# Operating field window of a toggle cell

## Premises

**Student:** I can get a flop field by setting two energies equal. Why should that number tell me when a memory cell switches?

**Lecturer:** That needs a separate argument, so we will find two ranges: the fields at which the flopped state has the lowest energy, and the fields at which a write pulse is certain to reverse the bit. We use SI units and these premises.

1. The cell has two identical single-domain layers, each of saturation magnetization $M_s$ and thickness $t$. Their unit magnetization vectors $\mathbf m_1$ and $\mathbf m_2$ lie in the film plane, at angles $\theta_1$ and $\theta_2$ from a common easy axis.
2. Each layer has the anisotropy energy density $K\sin^2\theta_i$, with $K>0$.
3. The coupling energy per area is $J\,\mathbf m_1\cdot\mathbf m_2$, with $J>0$ favouring antiparallel moments.
4. A uniform in-plane field of magnitude $H$, at angle $\psi$ from the easy axis, acts on both layers. There are no other energy terms.

The energy per area is then

$$
\frac{E}{A}=Kt\,(\sin^2\theta_1+\sin^2\theta_2)+J\cos(\theta_1-\theta_2)-\mu_0M_stH\,[\cos(\theta_1-\psi)+\cos(\theta_2-\psi)] .
$$

At zero field it is lowest for $(\theta_1,\theta_2)=(0,\pi)$ and $(\pi,0)$, which are the two values of the bit. Define

$$
H_k=\frac{2K}{\mu_0M_s},\qquad H_J=\frac{2J}{\mu_0M_st},\qquad r=\frac{H_J}{H_k},
$$

and take $r>1$.

**Student:** The coupling field on one layer is $J/(\mu_0M_st)$. Haven't you counted it twice?

**Lecturer:** That field is $H_J/2$ in this convention, and the half appears in the energy. Dividing $E/A$ by $\mu_0M_st$ gives an energy in field units,

$$
e=\frac{H_k}{2}(\sin^2\theta_1+\sin^2\theta_2)+\frac{H_J}{2}\cos(\theta_1-\theta_2)-H[\cos(\theta_1-\psi)+\cos(\theta_2-\psi)] . \tag{1}
$$

## From two angles to one

**Student:** If you now guess a symmetric flopped state, you might miss a lopsided one of lower energy.

**Lecturer:** Then we keep every configuration. Write $\theta_1=\phi+\delta$ and $\theta_2=\phi-\delta$, where the bisector angle $\phi$ runs round the circle and the half opening angle $\delta$ lies between $0$ and $\pi$. The two bits are $\phi=-\pi/2$ and $\phi=+\pi/2$, both with $\delta=\pi/2$. The sum formulas give

$$
\sin^2\theta_1+\sin^2\theta_2=1-\cos2\phi\,\cos2\delta ,
$$

$$
\cos(\theta_1-\psi)+\cos(\theta_2-\psi)=2\cos\delta\,\cos(\phi-\psi).
$$

Put $c=\cos\delta$, so that $\cos2\delta=2c^2-1$, and abbreviate $D=H_J-H_k\cos2\phi$. Equation (1) becomes

$$
e=H_k\cos^2\phi-\frac{H_J}{2}+Dc^2-2Hc\cos(\phi-\psi). \tag{2}
$$

Since $D\ge H_J-H_k>0$, this is an upward parabola in $c$, with its minimum at

$$
c_*=\frac{H\cos(\phi-\psi)}{D}. \tag{3}
$$

**Student:** But $c$ is a cosine. Nothing in that parabola keeps it below 1.

**Lecturer:** The condition $H<H_J-H_k$ does, because it makes $|c_*|\le H/D<1$ for every $\phi$ and $\psi$. We impose it for now and treat larger fields afterwards. Inserting (3) into (2) leaves a function of one angle,

$$
f(\phi)=H_k\cos^2\phi-\frac{H_J}{2}-\frac{H^2\cos^2(\phi-\psi)}{H_J-H_k\cos2\phi}. \tag{4}
$$

Because $e=f+D(c-c_*)^2$, the minima of $e$ correspond one to one with those of $f$. The function $f$ has period $\pi$: adding $\pi$ to $\phi$ reverses the sign of $c_*$, and the two changes together exchange the layers.

## The field along the easy axis

**Lecturer:** Set $\psi=0$ and $u=\cos^2\phi$. Then $D=H_J+H_k-2H_ku$, and (4) becomes

$$
g(u)=-\frac{H_J}{2}+H_ku-\frac{H^2u}{H_J+H_k-2H_ku},\qquad 0\le u\le1 .
$$

Differentiating twice,

$$
g'(u)=H_k-\frac{H^2(H_J+H_k)}{D^2},\qquad g''(u)=-\frac{4H_kH^2(H_J+H_k)}{D^3}. \tag{5}
$$

For $H>0$ the second derivative is negative, so $g$ has no minimum inside the interval. That disposes of your lopsided state and leaves the two ends.

At $u=0$, equation (3) gives $c_*=0$. This is the antiparallel state along the easy axis, with

$$
e_{\rm AP}=-\frac{H_J}{2}.
$$

At $u=1$, take $\phi=0$. The moments lie at $\pm\delta$ about the field, with $\cos\delta=H/(H_J-H_k)$. This is the flopped state, with

$$
e_{\rm F}=-\frac{H_J}{2}+H_k-\frac{H^2}{H_J-H_k}.
$$

The two energies are equal at the energy-crossing flop field, and the opening angle of the flopped state reaches zero at the saturation field:

$$
H_{\rm cr}=\sqrt{H_k(H_J-H_k)},\qquad H_{\rm sat}=H_J-H_k . \tag{6}
$$

The flopped state therefore has the lowest energy for $H_{\rm cr}<H<H_{\rm sat}$. Call this the equilibrium window. The ratio of its upper to its lower edge is

$$
\boxed{R_{\rm eq}=\frac{H_{\rm sat}}{H_{\rm cr}}=\sqrt{\frac{H_J}{H_k}-1}\,,\qquad H_J>2H_k .} \tag{7}
$$

**Student:** You started from $H_J>H_k$. Where did the 2 come from?

**Lecturer:** From requiring $H_{\rm cr}<H_{\rm sat}$, which means $H_k<H_J-H_k$. For $1<r\le2$ we have $e_{\rm F}>e_{\rm AP}$ at every field below $H_{\rm sat}$, so the equilibrium window is empty.

## Equal energy and loss of stability

**Student:** My first objection stands. If $g$ is concave and its ends are level, there is a hill between them. The cell can sit behind that hill at $H_{\rm cr}$.

**Lecturer:** It can, and (5) tells us when the hill goes. The antiparallel state is a local minimum while $g'(0)>0$, where $D=H_J+H_k$. The flopped state is a local minimum while $g'(1)<0$, where $D=H_J-H_k$. These conditions are $H<H_{\rm sf}$ and $H>H_{\rm ret}$ respectively, with the spin-flop instability field and the return field

$$
H_{\rm sf}=\sqrt{H_k(H_J+H_k)},\qquad H_{\rm ret}=(H_J-H_k)\sqrt{\frac{H_k}{H_J+H_k}} . \tag{8}
$$

Comparison with (6) gives

$$
\frac{H_{\rm ret}}{H_{\rm cr}}=\frac{H_{\rm cr}}{H_{\rm sf}}=\sqrt{\frac{r-1}{r+1}}<1 .
$$

So the energy crossing is the geometric mean of the two stability limits.

Where both minima exist, the top of your hill is at $g'=0$. There $D=(H_J+H_k)H/H_{\rm sf}$, and hence $u_*=(H_J+H_k)(1-H/H_{\rm sf})/(2H_k)$. Its height above the antiparallel state is

$$
g(u_*)-g(0)=u_*\left(H_k-\frac{H^2}{D}\right)=\frac{H_J+H_k}{2}\left(1-\frac{H}{H_{\rm sf}}\right)^2 .
$$

It is positive at $H_{\rm cr}$ and vanishes at $H_{\rm sf}$.

## Why the pulse toggles

**Student:** You still haven't written a bit. An easy-axis field treats the two bits alike, and the flopped state has no reason to fall back into one rather than the other.

**Lecturer:** The write pulse supplies the reason by turning the field. Two lines produce fields along $\psi=-\pi/4$ and $\psi=+\pi/4$, each of amplitude $H_p/\sqrt2$. We switch on the first, switch on the second, switch off the first, and switch off the second. The field thus starts at negative $\psi$, crosses the easy axis at its largest magnitude $H_p$, and dies away at positive $\psi$.

We also need a premise about the motion. The field changes slowly, $c$ stays at $c_*$, and $\phi$ moves downhill on $f$, leaving any maximum, without overshoot and without thermal activation.

**Student:** Off the axis you have lost the concavity argument. Don't you need to find all the minima again?

**Lecturer:** The slopes at the ends of each quadrant suffice. From (4),

$$
f'(\phi)=-H_k\sin2\phi+\frac{H^2\sin2(\phi-\psi)}{D}+\frac{2H_kH^2\cos^2(\phi-\psi)\sin2\phi}{D^2}.
$$

The first and last terms vanish at multiples of $\pi/2$, so

$$
f'(0)=-\frac{H^2\sin2\psi}{H_J-H_k},\qquad f'(\pm\pi/2)=\frac{H^2\sin2\psi}{H_J+H_k}. \tag{9}
$$

Start at $\phi=-\pi/2$ and choose $H_{\rm sf}<H_p<H_{\rm sat}$.

1. While $\psi<0$, equation (9) gives $f'(-\pi/2)<0$ and $f'(0)>0$. Downhill points inward at both ends, so $\phi$ is confined to the interval from $-\pi/2$ to $0$.
2. At $\psi=0$ the field exceeds $H_{\rm sf}$. Then $g'(0)<0$, and by concavity $g'<0$ throughout. The sole minimum in that interval is $\phi=0$, and the cell goes there.
3. While $\psi>0$, equation (9) gives $f'(0)<0$ and $f'(\pi/2)>0$. Now $\phi$ is confined to the interval from $0$ to $\pi/2$.
4. At zero field $f=H_k\cos^2\phi-H_J/2$, whose sole minimum in that interval is $\phi=\pi/2$, with $c_*=0$.

The bisector has turned through $\pi$ and $\delta$ is back at $\pi/2$, so both moments are reversed. Since $f$ has period $\pi$, the same pulse also reverses the other bit. That is the toggle.

**Student:** And a weaker pulse?

**Lecturer:** For $H_p<H_{\rm ret}$ we have $g'(1)>0$, hence $g'>0$ throughout, and step 2 ends at $\phi=-\pi/2$. Positive $\psi$ then confines $\phi$ between $-\pi$ and $-\pi/2$, and at zero field it returns to $-\pi/2$. The bit is kept. Between $H_{\rm ret}$ and $H_{\rm sf}$ both minima exist in step 2, and this argument does not decide between them. The crossing field lies in that undecided range.

**Student:** Then why not use a very strong pulse and be safe?

**Lecturer:** Take $H_p\ge H_{\rm sat}$ and $H_p>H_{\rm sf}$, at the moment when $\psi=0$. Where $|c_*|<1$, the energy still falls with $u$ by (5). Where (3) would give $|c_*|\ge1$, the best allowed value is $c=\pm1$, and (2) becomes

$$
e=\frac{H_J}{2}+H_k(1-u)-2H_p\sqrt u ,
$$

which also falls with $u$. The two pieces join continuously, so the cell ends at $u=1$ with both moments along the field. Both bits arrive at this same configuration, and the rest of the pulse cannot send them to two different final states.

The write window, in which we have proved toggling, is therefore $H_{\rm sf}<H_p<H_{\rm sat}$, with the edge ratio

$$
\boxed{R_{\rm w}=\frac{H_{\rm sat}}{H_{\rm sf}}=\frac{r-1}{\sqrt{r+1}}=R_{\rm eq}\sqrt{\frac{r-1}{r+1}}\,,\qquad H_J>3H_k .} \tag{10}
$$

The condition follows from $(r-1)^2>r+1$, which is $r(r-3)>0$. The write window shares its upper edge with the equilibrium window and is narrower.

## An annealed stack

**Student:** Suppose an anneal lowers $J$ by a fraction $p$. Don't all the fields just drop by that fraction?

**Lecturer:** They would if $H_k$ dropped with it. Hold $H_k$, $M_s$ and $t$ fixed, so that $r$ becomes $(1-p)r$, and mark the annealed values with a tilde. For $(1-p)r>2$, equations (6) and (7) give

$$
q\equiv\frac{\tilde H_{\rm sat}}{H_{\rm sat}}=1-\frac{pr}{r-1},\qquad \frac{\tilde H_{\rm cr}}{H_{\rm cr}}=\frac{\tilde R_{\rm eq}}{R_{\rm eq}}=\sqrt q .
$$

The upper edge loses more than the fraction $p$, and the crossing field loses a smaller fraction than the upper edge does. By (10), the write window stays open for $p<1-3/r$.

Take a model stack with the assumed parameters $M_s$ = 1000 kA/m, $t$ = 4 nm, $\mu_0H_k$ = 3 mT and, before the anneal, $J$ = 0.06 mJ/m². Let the anneal lower $J$ by 30 percent. Equations (6), (7), (8) and (10) give:

| Quantity | Before | After |
|---|---|---|
| $\mu_0H_J$ (mT) | 30 | 21 |
| $r$ | 10 | 7 |
| $\mu_0H_{\rm ret}$ (mT) | 8.14 | 6.36 |
| $\mu_0H_{\rm cr}$ (mT) | 9 | 7.35 |
| $\mu_0H_{\rm sf}$ (mT) | 9.95 | 8.49 |
| $\mu_0H_{\rm sat}$ (mT) | 27 | 18 |
| $R_{\rm eq}$ | 3 | 2.45 |
| $R_{\rm w}$ | 2.71 | 2.12 |

In this model the saturation field falls by 33.3 percent. The crossing field and $R_{\rm eq}$ both fall by 18.4 percent, and $R_{\rm w}$ falls by 21.8 percent.

**Student:** The write window would close at a loss of 70 percent, and we are short of that. So I can leave my pulse in the middle of the original window.

**Lecturer:** That midpoint is $\mu_0H_p$ = 18.5 mT, which is above the annealed saturation field of 18 mT. Your pulse would erase the bit. To lie in both write windows, the pulse must exceed the original $H_{\rm sf}$ and stay below the annealed $H_{\rm sat}$, so $\mu_0H_p$ must be between 9.95 and 18 mT. The geometric mean of these limits is 13.4 mT, or 9.46 mT from each line. That pulse toggles the model cell before and after the anneal, with a factor of 1.35 to spare on either side.

How much coupling can the cell lose before a fixed pulse stops toggling it? The plot shows the two pulses and the edges of the write window against the loss $p$, starting from $r$ = 10 with $\mu_0H_k$ = 3 mT, $M_s$ and $t$ held fixed: the upper edge falls much faster than the lower one and meets it at 70 percent. Your midpoint pulse leaves the window at a loss of 28.4 percent, just short of our anneal's 30 percent, while the 13.4 mT pulse stays inside up to 45.4 percent.

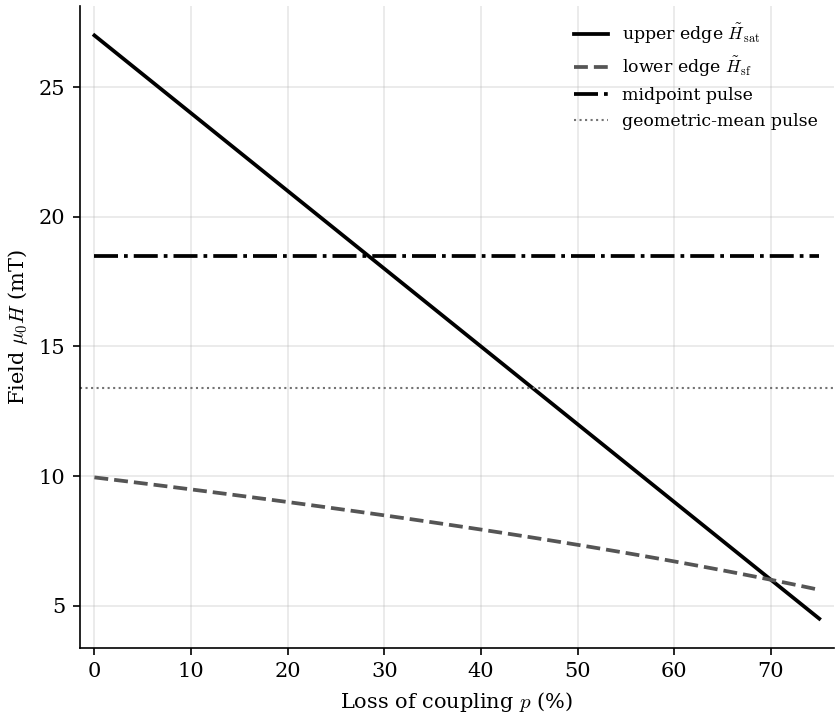

